# How does the Bohm–Pines Hamiltonian lead to the plasmon dispersion relation?

**Question.** For electrons on a uniform neutralising background, Bohm and Pines add field coordinates $Q_{\mathbf k},P_{\mathbf k}$ for $k<k_c$, together with subsidiary conditions. How does this produce oscillators and a short-range electron–electron potential, and how does the dispersion relation follow? What plasmon frequency does it give for a model metal at $k=$ 0.4 $k_F$?

---

**Answer.** The added field takes over the Coulomb interaction at $k<k_c$, and the interaction at $k\ge k_c$ is left as a short-range potential. The field oscillators start at the plasma frequency. Their linear coupling to the electrons shifts that frequency to the root of

$$
1=\frac{4\pi e^2}{mV}\sum_i\frac{1}{(\omega-\mathbf k\cdot\mathbf p_i/m)^2-(\hbar k^2/2m)^2}.
$$

## Premises and conventions

- There are $N$ nonrelativistic electrons of mass $m$ in a periodic box of volume $V$, with density $n=N/V$. The background cancels the $\mathbf k=0$ interaction.
- Units are Gaussian. In SI, $e^2$ stands for $q_e^2/4\pi\varepsilon_0$, where $q_e$ is the elementary charge.
- A primed sum runs over $0<k<k_c$.
- The random-phase approximation (RPA) linearises the equations of motion about a uniform state. Occupations $n_{\mathbf p}$ are replaced by their mean values. Products of two or more fluctuations are dropped, including their exchange parts.

Define

$$
\rho_{\mathbf k}=\sum_i e^{-i\mathbf k\cdot\mathbf r_i},\qquad
M_k=\sqrt{\frac{4\pi e^2}{k^2V}} .
$$

Then $\rho_{\mathbf k}^\dagger=\rho_{-\mathbf k}$, and the Hamiltonian is

$$
H=\sum_i\frac{p_i^2}{2m}+\frac12\sum_{\mathbf k\neq0}M_k^2\left(\rho_{\mathbf k}^\dagger\rho_{\mathbf k}-N\right).
$$

The $-N$ removes the terms in which an electron interacts with itself.

## 1. Enlarge the space without changing the physics

For each $0<k<k_c$, add operators that commute with all electron operators and satisfy

$$
[Q_{\mathbf k},P_{\mathbf k'}]=i\hbar\,\delta_{\mathbf k\mathbf k'},\qquad
Q_{\mathbf k}^\dagger=Q_{-\mathbf k},\qquad P_{\mathbf k}^\dagger=P_{-\mathbf k}.
$$

Take the extended Hamiltonian

$$
H_{\rm ext}=H+\frac12{\sum_{\mathbf k}}'\left[P_{\mathbf k}^\dagger P_{\mathbf k}+M_k\left(P_{\mathbf k}^\dagger\rho_{\mathbf k}+\rho_{\mathbf k}^\dagger P_{\mathbf k}\right)\right]
$$

and admit the states with

$$
P_{\mathbf k}\Psi=0,\qquad 0<k<k_c .
$$

Such a $\Psi$ does not depend on the $Q_{\mathbf k}$, so its norm is taken over the electron coordinates. Every added term contains a $P$ that can be moved to the right, since $P$ commutes with $\rho$. Hence $H_{\rm ext}\Psi=H\Psi$. The condition persists in time because $P_{\mathbf k}$ commutes with $H_{\rm ext}$.

The terms with $k<k_c$ now form a complete square:

$$
H_{\rm ext}=\sum_i\frac{p_i^2}{2m}
+\frac12{\sum_{\mathbf k}}'(P_{\mathbf k}+M_k\rho_{\mathbf k})^\dagger(P_{\mathbf k}+M_k\rho_{\mathbf k})
-\frac N2{\sum_{\mathbf k}}'M_k^2+H_{\rm sr},
$$

$$
H_{\rm sr}=\frac12\sum_{k\ge k_c}M_k^2\left(\rho_{\mathbf k}^\dagger\rho_{\mathbf k}-N\right).
$$

## 2. The short-range potential

Written over pairs, $H_{\rm sr}=\frac12\sum_{i\ne j}v_{\rm sr}(|\mathbf r_i-\mathbf r_j|)$. For $V\to\infty$ the sum over all $\mathbf k$ gives $e^2/r$, from which the sphere $k<k_c$ is subtracted:

$$
\begin{aligned}
v_{\rm sr}(r)&=\frac{e^2}{r}-\int_{k<k_c}\frac{d^3k}{(2\pi)^3}\frac{4\pi e^2}{k^2}e^{i\mathbf k\cdot\mathbf r}\\
&=\frac{e^2}{r}-\frac{2e^2}{\pi}\int_0^{k_c}\frac{\sin kr}{kr}\,dk\\
&=\frac{e^2}{r}\left[1-\frac2\pi\,\mathrm{Si}(k_cr)\right],
\end{aligned}
$$

with $\mathrm{Si}(x)=\int_0^x(\sin t/t)\,dt$. The angular integral supplied $4\pi\sin(kr)/(kr)$. Since $\mathrm{Si}(x)\to\pi/2$ as $x\to\infty$, the bracket tends to zero at large distance.

## 3. Shift the field momentum

Let

$$
S={\sum_{\mathbf k}}'M_kQ_{\mathbf k}\rho_{\mathbf k},\qquad
H'=e^{iS/\hbar}H_{\rm ext}e^{-iS/\hbar}.
$$

$S$ is Hermitian, because taking the adjoint exchanges its $\mathbf k$ and $-\mathbf k$ terms. It commutes with every $Q_{\mathbf k}$ and $\mathbf r_i$, so the commutator series stops after its first term:

$$
\begin{aligned}
P_{\mathbf k}&\to P_{\mathbf k}+\frac i\hbar[S,P_{\mathbf k}]=P_{\mathbf k}-M_k\rho_{\mathbf k},\\
\mathbf p_i&\to\mathbf p_i-\nabla_iS=\mathbf p_i+i{\sum_{\mathbf k}}'M_k\mathbf k\,Q_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r_i}.
\end{aligned}
$$

The square $|P+M\rho|^2$ therefore becomes $P^\dagger P$. The subsidiary condition on $\Psi'=e^{iS/\hbar}\Psi$ ties the field momentum to the density:

$$
\left(P_{\mathbf k}-\sqrt{\frac{4\pi e^2}{k^2V}}\;\rho_{\mathbf k}\right)\Psi'=0 .
$$

## 4. The collective Hamiltonian

Expand the transformed kinetic energy in powers of $Q$.

**Linear term.** From $\mathbf p_ie^{-i\mathbf k\cdot\mathbf r_i}=e^{-i\mathbf k\cdot\mathbf r_i}(\mathbf p_i-\hbar\mathbf k)$, the two operator orderings add up to

$$
H_{\rm int}=\frac im{\sum_{\mathbf k}}'M_kQ_{\mathbf k}\sum_ie^{-i\mathbf k\cdot\mathbf r_i}\left(\mathbf k\cdot\mathbf p_i-\frac{\hbar k^2}{2}\right).
$$

**Quadratic term.** It reads

$$
-\frac1{2m}{\sum_{\mathbf k,\mathbf l}}'M_kM_l\,(\mathbf k\cdot\mathbf l)\,Q_{\mathbf k}Q_{\mathbf l}\,\rho_{\mathbf k+\mathbf l}.
$$

For $\mathbf l=-\mathbf k$, $\rho_0=N$ and the coefficient is $NM_k^2k^2/2m=\omega_p^2/2$, with

$$
\omega_p^2=\frac{4\pi ne^2}{m}.
$$

For $\mathbf k+\mathbf l\neq0$ the term is a product of three fluctuations. It contributes at least quadratic terms to the equations of motion, so the RPA drops it. The result is

$$
\boxed{\;
\begin{aligned}
H_{\rm RPA}={}&\sum_i\frac{p_i^2}{2m}+\frac12\sum_{i\neq j}\frac{e^2}{r_{ij}}\left[1-\frac2\pi\mathrm{Si}(k_cr_{ij})\right]\\
&+\frac12{\sum_{\mathbf k}}'\left(P_{\mathbf k}^\dagger P_{\mathbf k}+\omega_p^2Q_{\mathbf k}^\dagger Q_{\mathbf k}\right)+H_{\rm int}-\frac N2{\sum_{\mathbf k}}'M_k^2 .
\end{aligned}}
$$

## 5. Equations of motion

The operator $e^{-i\mathbf k\cdot\mathbf r}$ takes momentum $\mathbf p+\hbar\mathbf k$ to $\mathbf p$. With electron operators $c_{\mathbf p}$ (spin is included in the label and conserved), define

$$
D_{\mathbf p}=c^\dagger_{\mathbf p}c_{\mathbf p+\hbar\mathbf k},\qquad
\rho_{\mathbf k}=\sum_{\mathbf p}D_{\mathbf p},\qquad
\Delta_{\mathbf p}=\frac{\mathbf k\cdot\mathbf p}{m}+\frac{\hbar k^2}{2m}.
$$

Here $\hbar\Delta_{\mathbf p}$ is the kinetic energy at $\mathbf p+\hbar\mathbf k$ minus that at $\mathbf p$. Acting on momentum $\mathbf p+\hbar\mathbf k$, the bracket in $H_{\rm int}$ equals $m\Delta_{\mathbf p}$. The field equations are thus

$$
\dot Q_{-\mathbf k}=P_{\mathbf k},\qquad
\dot P_{\mathbf k}=-\omega_p^2Q_{-\mathbf k}-iM_k\sum_{\mathbf p}\Delta_{\mathbf p}D_{\mathbf p}.
$$

For the electrons, the part of $H_{\rm int}$ that contains $Q_{-\mathbf k}$ is

$$
-iM_kQ_{-\mathbf k}\sum_{\mathbf p'}\Delta_{\mathbf p'}c^\dagger_{\mathbf p'+\hbar\mathbf k}c_{\mathbf p'} .
$$

Its commutator with $D_{\mathbf p}$ is nonzero for $\mathbf p'=\mathbf p$ alone, where

$$
[c^\dagger_{\mathbf p}c_{\mathbf p+\hbar\mathbf k},\,c^\dagger_{\mathbf p+\hbar\mathbf k}c_{\mathbf p}]=n_{\mathbf p}-n_{\mathbf p+\hbar\mathbf k}\equiv f_{\mathbf p}.
$$

The other field components multiply electron operators with nonzero momentum transfer, so they give products of fluctuations. In $H_{\rm sr}$, a term linear in $\rho_{\mathbf k}$ times a mean occupation would need the interaction at wave vector $\mathbf k$. That is absent for $k<k_c$. The linearised electron equation is therefore

$$
i\hbar\dot D_{\mathbf p}=\hbar\Delta_{\mathbf p}D_{\mathbf p}-iM_k\Delta_{\mathbf p}f_{\mathbf p}Q_{-\mathbf k}.
$$

## 6. The dispersion relation

Seek a solution proportional to $e^{-i\omega t}$ with $\omega\neq0$ and $\omega\neq\Delta_{\mathbf p}$ wherever $f_{\mathbf p}\neq0$. The electron equation gives

$$
D_{\mathbf p}=-\frac{iM_k}{\hbar}\frac{\Delta_{\mathbf p}f_{\mathbf p}}{\omega-\Delta_{\mathbf p}}Q_{-\mathbf k}.
$$

Insert this into the field equations:

$$
\omega^2=\omega_p^2+\frac{M_k^2}{\hbar}\sum_{\mathbf p}\frac{\Delta_{\mathbf p}^2f_{\mathbf p}}{\omega-\Delta_{\mathbf p}} .
$$

Now use the identity

$$
\frac{\Delta^2}{\omega-\Delta}=-\Delta-\omega+\frac{\omega^2}{\omega-\Delta}.
$$

Relabelling momenta gives the two sums needed:

$$
\sum_{\mathbf p}f_{\mathbf p}=0,\qquad
\sum_{\mathbf p}\Delta_{\mathbf p}f_{\mathbf p}=\sum_{\mathbf p}n_{\mathbf p}(\Delta_{\mathbf p}-\Delta_{\mathbf p-\hbar\mathbf k})=\frac{N\hbar k^2}{m}.
$$

The second sum contributes $-M_k^2Nk^2/m=-\omega_p^2$ and cancels the bare oscillator term. Division by $\omega^2$ leaves

$$
1=\frac{M_k^2}{\hbar}\sum_{\mathbf p}\frac{f_{\mathbf p}}{\omega-\Delta_{\mathbf p}} .
$$

Relabel $\mathbf p+\hbar\mathbf k\to\mathbf p$ in the second half of $f_{\mathbf p}$:

$$
\begin{aligned}
1&=\frac{M_k^2}{\hbar}\sum_{\mathbf p}n_{\mathbf p}\left[\frac1{\omega-\frac{\mathbf k\cdot\mathbf p}{m}-\frac{\hbar k^2}{2m}}-\frac1{\omega-\frac{\mathbf k\cdot\mathbf p}{m}+\frac{\hbar k^2}{2m}}\right]\\
&=\frac{M_k^2k^2}{m}\sum_{\mathbf p}\frac{n_{\mathbf p}}{(\omega-\mathbf k\cdot\mathbf p/m)^2-(\hbar k^2/2m)^2}.
\end{aligned}
$$

With $M_k^2k^2=4\pi e^2/V$, and with the occupied states counted by $i$, this is

$$
\boxed{\;1=\frac{4\pi e^2}{mV}\sum_i\frac{1}{(\omega-\mathbf k\cdot\mathbf p_i/m)^2-(\hbar k^2/2m)^2}\;}
$$

**The subsidiary condition holds for this mode.** Since $\Delta/(\omega-\Delta)=-1+\omega/(\omega-\Delta)$ and $\sum f_{\mathbf p}=0$,

$$
M_k\rho_{\mathbf k}=-i\omega\left[\frac{M_k^2}{\hbar}\sum_{\mathbf p}\frac{f_{\mathbf p}}{\omega-\Delta_{\mathbf p}}\right]Q_{-\mathbf k}=-i\omega Q_{-\mathbf k}=P_{\mathbf k}.
$$

The bracket equals 1 by the dispersion relation.

**The energy quantum is $\hbar\omega$.** A left eigenvector of the linear system gives a combination $A_{\mathbf k}$ of $Q_{-\mathbf k}$, $P_{\mathbf k}$ and $D_{\mathbf p}$ with $[A_{\mathbf k},H_{\rm RPA}]=\hbar\omega A_{\mathbf k}$ in the linearised theory. Its adjoint raises the energy by $\hbar\omega$.

## 7. A filled Fermi sphere

At zero temperature, take the unpolarised free-electron occupation, for which

$$
k_F=(3\pi^2n)^{1/3},\qquad v_F=\frac{\hbar k_F}{m},\qquad
q=\frac{k}{k_F},\qquad u=\frac{\omega}{kv_F}.
$$

Let $s$ be the component of $\mathbf p/\hbar k_F$ along $\mathbf k$. A slice of the unit sphere at $s$ has area $\pi(1-s^2)$, so the normalised weight is $\frac34(1-s^2)$. Hence

$$
1=\left(\frac{\omega_p}{kv_F}\right)^2F(u),\qquad
F(u)=\frac34\int_{-1}^{1}\frac{1-s^2}{(u-s)^2-q^2/4}\,ds .
$$

Partial fractions give, for $u>1+q/2$,

$$
F(u)=\frac3{4q}\left[J\left(u-\frac q2\right)-J\left(u+\frac q2\right)\right],
$$

$$
J(a)=\int_{-1}^{1}\frac{1-s^2}{a-s}\,ds=2a+(1-a^2)\ln\frac{a+1}{a-1}.
$$

In this range the integrand of $F$ is nonnegative and decreases with $u$ wherever $|s|<1$. There is thus at most one root above the edge $u=1+q/2$ of the electron–hole excitations.

For small $k$, expand the boxed relation at fixed $\omega$. The average of $s$ vanishes and that of $s^2$ is $1/5$, so

$$
1=\frac{\omega_p^2}{\omega^2}\left[1+\frac{3k^2v_F^2}{5\omega^2}+O(k^4)\right]
\quad\Rightarrow\quad
\omega^2=\omega_p^2+\frac35k^2v_F^2+O(k^4).
$$

## 8. Number for a model metal

Take a uniform electron gas with the free-electron mass and an assumed density $n=$ 1.8 × 10²³ cm⁻³. The wave vector is $k=$ 0.4 $k_F$, and $k_c$ is chosen above it. The value of $k_c$ does not enter the dispersion relation.

| Quantity | Value |
|---|---|
| $k_F$ | 17.5 nm⁻¹ |
| $k$ | 6.99 nm⁻¹ |
| $\hbar\omega_p$ | 15.8 eV |
| $\hbar kv_F$ | 9.30 eV |
| Upper edge of electron–hole excitations, $\hbar kv_F(1+q/2)$ | 11.2 eV |
| Root $u$ of the dispersion relation | 1.883 |

The root lies above the edge, as the derivation requires. The plasmon frequency and energy are

**$\omega=ukv_F=$ 2.66 × 10¹⁶ rad s⁻¹, $\hbar\omega=$ 17.5 eV.**

The small-$k$ formula, cut off after $k^2$, gives 17.3 eV, which is 1.1 % below the root of the full relation. These values belong to the model with its assumed density.

The plasmon energy from the full relation rises increasingly above the small-$k$ formula as $k$ grows. Both are plotted against $k/k_F$ at the fixed density $n=$ 1.8 × 10²³ cm⁻³, together with the upper edge of the electron–hole excitations. Towards the right the small-$k$ formula falls below this edge, while the full root stays above it and draws close to it.

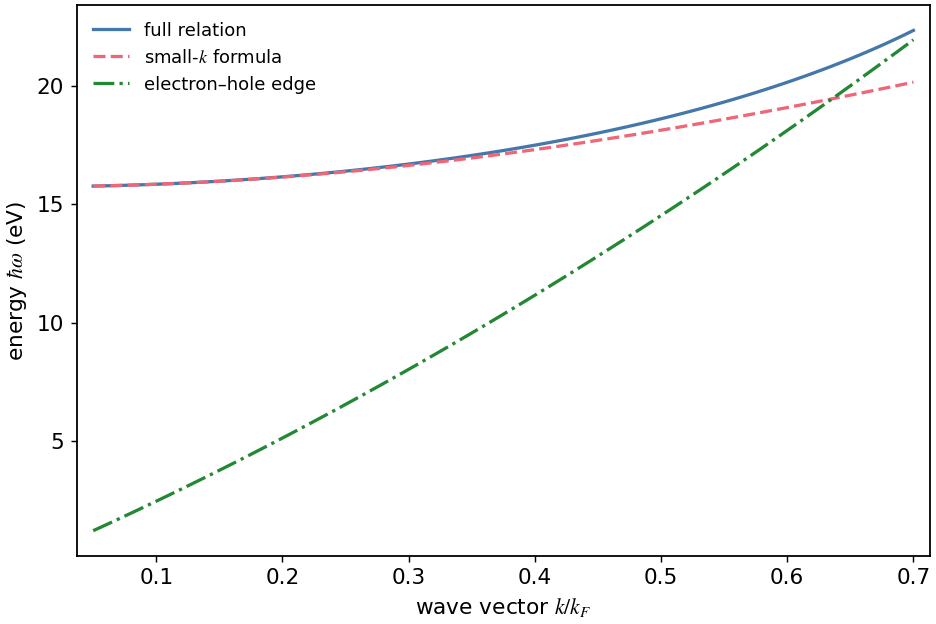

